# Space-charge expansion of a drifting ion beam

**Conventions.** I use SI units. The beam is round, steady and uniform in density, with edge radius $r(z)$ and current $I$. Its ions have charge $q>0$, mass $M$ and axial speed $v$, and $V$ is the accelerating voltage, so $qV=\tfrac12Mv^2$. Primes mean $d/dz$. The drift has no external field. The ions have no thermal transverse motion, so at a waist all transverse velocities vanish. Electrons of uniform density cancel a fraction $f$ of the ion charge at every $z$, with $0\le f<1$, and carry no net axial current. I take $r'^2\ll1$ and hold $v$ constant; Problem 3 ties the two premises together.

## Problem 1. The force on an edge ion

*Find the radial force at the beam edge, including the magnetic self-force.*

**Solution.** The ion charge per length is $\lambda=I/v$, and the electrons reduce the net value to $(1-f)\lambda$. Since the radius changes slowly along $z$, I apply Gauss's law to a cylinder of radius $r$:

$$E_r=\frac{(1-f)I}{2\pi\varepsilon_0 v\,r}.$$

Ampère's law gives $B=\mu_0I/(2\pi r)$. Parallel currents attract, so the magnetic force $qvB$ points inward. With $\mu_0\varepsilon_0=1/c^2$ the sum is

$$F_r=\frac{qI}{2\pi\varepsilon_0 v\,r}\left(1-f-\frac{v^2}{c^2}\right).$$

I drop the last term under the premise $v^2/c^2\ll1-f$, which I check for the boron beam in Problem 6.

## Problem 2. The envelope equation

*Turn the force into an equation for $r(z)$, and show that a uniform beam leaving a waist stays uniform.*

**Solution.** At constant $v$, $d^2r/dt^2=v^2r''$. Newton's law then gives

$$r''=\frac{K(1-f)}{r},\qquad K=\frac{qI}{2\pi\varepsilon_0Mv^3}.$$

I insert $v=\sqrt{2qV/M}$:

$$K=\frac{qI}{2\pi\varepsilon_0M}\left(\frac{M}{2qV}\right)^{3/2}=\frac{I}{4\pi\varepsilon_0V^{3/2}}\sqrt{\frac{M}{2q}}.$$

$K$ is a pure number, the generalised perveance. Below I write $K_f=K(1-f)$.

Now take an ion that starts at radius $\rho_0<r_0$ in a waist of radius $r_0$. As long as the ions keep their radial order, it encloses the fraction $\rho_0^2/r_0^2$ of the charge, so

$$\rho''=\frac{K_f}{\rho}\,\frac{\rho_0^2}{r_0^2}.$$

The trial $\rho=(\rho_0/r_0)\,r(z)$ turns both sides into $(\rho_0/r_0)K_f/r$ and has the right starting values. All radii therefore grow by one common factor. The order is kept and the density stays uniform, which closes the argument.

## Problem 3. The slope, and what constant speed demands

*Integrate the envelope equation once from a waist. Then find how much the kinetic energy of an ion on the axis changes while the beam expands inside an earthed pipe of radius $b\ge r$.*

**Solution.** I multiply by $r'$ and integrate from $r=r_0$, $r'=0$:

$$\tfrac12r'^2=K_f\ln\frac{r}{r_0}.$$

For the axis I integrate the field from the centre to the pipe. It rises linearly inside the beam and falls as $1/s$ outside, so

$$\phi(0)=\frac{(1-f)I}{2\pi\varepsilon_0v}\left(\frac12+\ln\frac br\right).$$

From Problem 2, $KV=I/(4\pi\varepsilon_0v)$, which makes the prefactor $2K_fV$. When the edge moves from $r_0$ to $r$, the axial potential falls by $2K_fV\ln(r/r_0)$. An ion on the axis gains the kinetic energy

$$\Delta E=2K_f\,qV\ln\frac r{r_0}=qV\,r'^2.$$

The relative energy gain equals the squared edge slope. One condition, $r'^2\ll1$, thus serves both the small slope and the constant speed. In the application I accept a result if $r'^2$ stays below an assumed tolerance of 0.05.

## Problem 4. Distance from the waist

*Find the distance $z$ at which the edge has grown from $r_0$ to $r$.*

**Solution.** On the expanding side,

$$z=\int_{r_0}^{r}\frac{ds}{\sqrt{2K_f\ln(s/r_0)}}.$$

The integrand diverges at the waist, and the substitution $s=r_0e^{u^2}$ removes this. Then $ds=2r_0u\,e^{u^2}du$ and $\sqrt{\ln(s/r_0)}=u$, so the factor $u$ cancels:

$$z=r_0\sqrt{\frac{2}{K(1-f)}}\;G(U),\qquad G(U)=\int_0^Ue^{u^2}du,\qquad U=\sqrt{\ln\frac r{r_0}}.$$

In terms of the imaginary error function, $G(U)=\tfrac{\sqrt\pi}{2}\,\mathrm{erfi}(U)$. Since $G$ increases with $U$, each distance belongs to one radius.

For a doubling of the radius, $U=\sqrt{\ln2}$ and $G=$ 1.073. The doubling length is this number times $r_0\sqrt{2/K_f}$.

## Problem 5. The transportable current

*(a) Fix the waist radius, the drift length $L$ and the permitted final radius. How does the current scale with $V$ and $M$? (b) What does a singly charged cluster of $n$ equal atoms gain? (c) Which focusing passes the largest current through a tube of radius $R$ and length $L$?*

**Solution.** (a) The geometry fixes $U$, and Problem 4 then fixes $K_f=2r_0^2G(U)^2/L^2$. Solving the definition of $K$ for the current gives

$$I=\frac{4\pi\varepsilon_0K_f}{1-f}\sqrt{\frac{2q}{M}}\;V^{3/2}.$$

At equal $q$, $f$ and geometry, $I\propto V^{3/2}M^{-1/2}$.

(b) The cluster has mass $nM$. For equal velocity, and so equal kinetic energy per atom, it needs the voltage $nV$. The current changes by the factor $n^{3/2}n^{-1/2}=n$. Each charge brings $n$ atoms, so the atom rate rises by $n^2$.

If I keep the voltage at $V$ instead, the current changes by $n^{-1/2}$ and the atom rate by $n^{1/2}$, while each atom carries the energy $qV/n$. The larger gain thus comes from the higher voltage that equal velocity permits.

(c) I let the beam enter converging. Its slope obeys the same first integral, so it shrinks to a nonzero waist and expands again, symmetrically about the waist. With $r_0=re^{-U^2}$, the distance from the waist to a point of radius $r$ is

$$\ell=r\sqrt{\frac2{K_f}}\;D(U),\qquad D(U)=e^{-U^2}G(U).$$

$D$ is Dawson's function. It vanishes at $U=0$ and as $U\to\infty$, and it is positive between. Its derivative is $D'=1-2UD$. At a stationary point $D''=-2D<0$, so every stationary point is a maximum and there can be just one. It lies at $U_m=$ 0.9241, where $D_m=1/(2U_m)=$ 0.5410.

Wherever the waist lies, the farther end of the tube is at least $L/2$ away from it, and the radius there may not exceed $R$. Hence $L/2\le R\sqrt{2/K_f}\,D_m$, or

$$K_f\le\frac{8R^2D_m^2}{L^2}=\frac{2R^2}{U_m^2L^2}.$$

Equality holds for a waist at mid-tube with the edge at $R$ at both ends. The slope at the ends then has the magnitude

$$|r'|=\sqrt{2K_f}\,U_m=\frac{2R}{L}.$$

To pass the largest current, I aim the edge ions at the centre of the tube. Space charge stops them short of the axis, at the waist radius $Re^{-U_m^2}$.

## Problem 6. Boron at low energy

*A B⁺ beam of 1 mA and 500 eV has ions of mass 11 amu. Model the drift by a tube of assumed length 300 mm and assumed radius 20 mm. The beam starts from an assumed waist radius of 10 mm at the tube entrance, with an assumed neutralised fraction $f=$ 0.98. Does it pass? What would focusing, neutralisation or a cluster ion change?*

**Solution.**

**Perveance.** The speed is $v=$ 9.37 × 10⁴ m/s, and

$$K=\frac{I}{4\pi\varepsilon_0V^{3/2}}\sqrt{\frac{M}{2q}}$$

gives $K=$ 0.192. The magnetic term is $v^2/c^2=$ 9.76 × 10⁻⁸, less than a thousandth of $1-f$, so I may drop it.

**Without electrons.** For $f=0$ the formula puts the doubling of the radius at $z=$ 34.6 mm. There $r'^2=$ 0.266, which exceeds my tolerance. I therefore do not use this length as a prediction. What it tells me is that the full current without neutralisation leaves the premises of the model well before the tube ends.

**With the assumed electrons.** Now $K_f=$ 0.00384. I need the root of

$$G(U)=\frac{L}{r_0}\sqrt{\frac{K_f}{2}}.$$

The right side is 1.31, which gives $U=$ 0.942. The edge radius at the exit would be $r_0e^{U^2}=$ 24.3 mm, with $r'^2=$ 0.00682, inside the tolerance. This radius is larger than the tube, so the beam is clipped.

The loss follows from Problem 2. An ion feels the charge inside its own radius, so losses farther out do not alter its path as long as the enclosed fraction $f$ is kept. Since all radii grow by one factor and the density is uniform, the transmitted fraction is $(R/r)^2$, with $r$ the unclipped exit radius. It comes to 67.7 percent, or 0.677 mA.

**Two ways to pass the full beam.** I compare the entrance waist with the mid-tube waist of Problem 5(c). The second column is the current that passes without loss at $f=0$; the third is the least $f$ for the full 1 mA.

| Focusing | Current at $f=0$ (mA) | Least $f$ at full current |
|---|---:|---:|
| Waist of 10 mm at the entrance | 0.0133 | 0.9867 |
| Best waist at mid-tube | 0.0542 | 0.9458 |

At these limiting values $r'^2$ at the exit is 0.00354 and 0.0178, both inside the tolerance. The assumed $f$ lies between the two thresholds: the beam fails from the entrance waist, yet it can pass if I focus it.

For the focused beam I set the edge to $R$ at both ends and solve

$$D(U)=\frac LR\sqrt{\frac{K_f}{8}}$$

on the branch below $U_m$. This gives $U=$ 0.358, a mid-tube waist of 17.6 mm and an entrance convergence $\sqrt{2K_f}\,U=$ 31.3 mrad. With that setting the model transports the full current.

The edge of the beam with its waist at the entrance crosses the tube radius 245 mm into the tube. The figure compares its unclipped envelope with that of the focused beam, both for 1 mA of B⁺ at 500 eV and $f=$ 0.98. The focused edge touches $R$ only at the two ends.

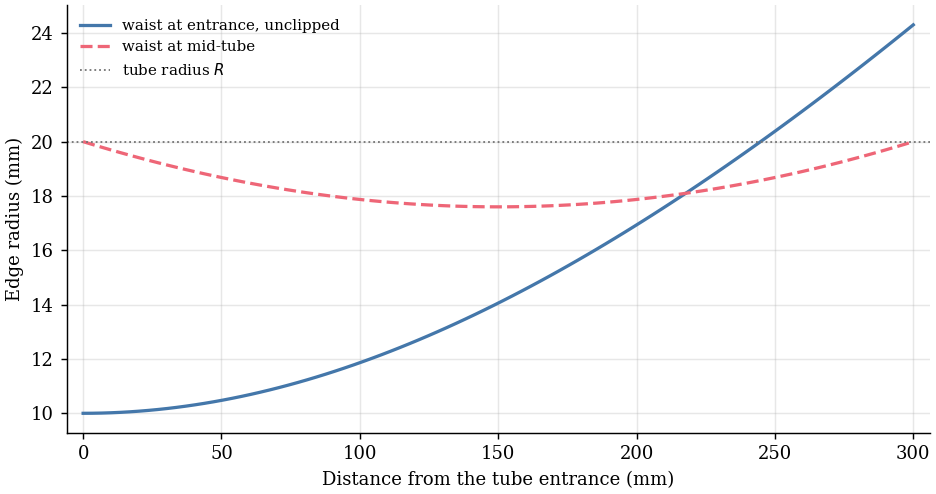

**Cluster ion.** As a model I take singly charged clusters of 10 boron atoms, each cluster of mass $nM$, at the same velocity, $f$ and geometry. The accelerating voltage rises to 5000 V. The same $K$, and with it the same envelope, now belongs to a current of 10 mA. The rate of boron atoms goes from 6.24 × 10¹⁵ per second to 6.24 × 10¹⁷ per second, a factor $n^2=$ 100, at an unchanged energy of 500 eV per atom.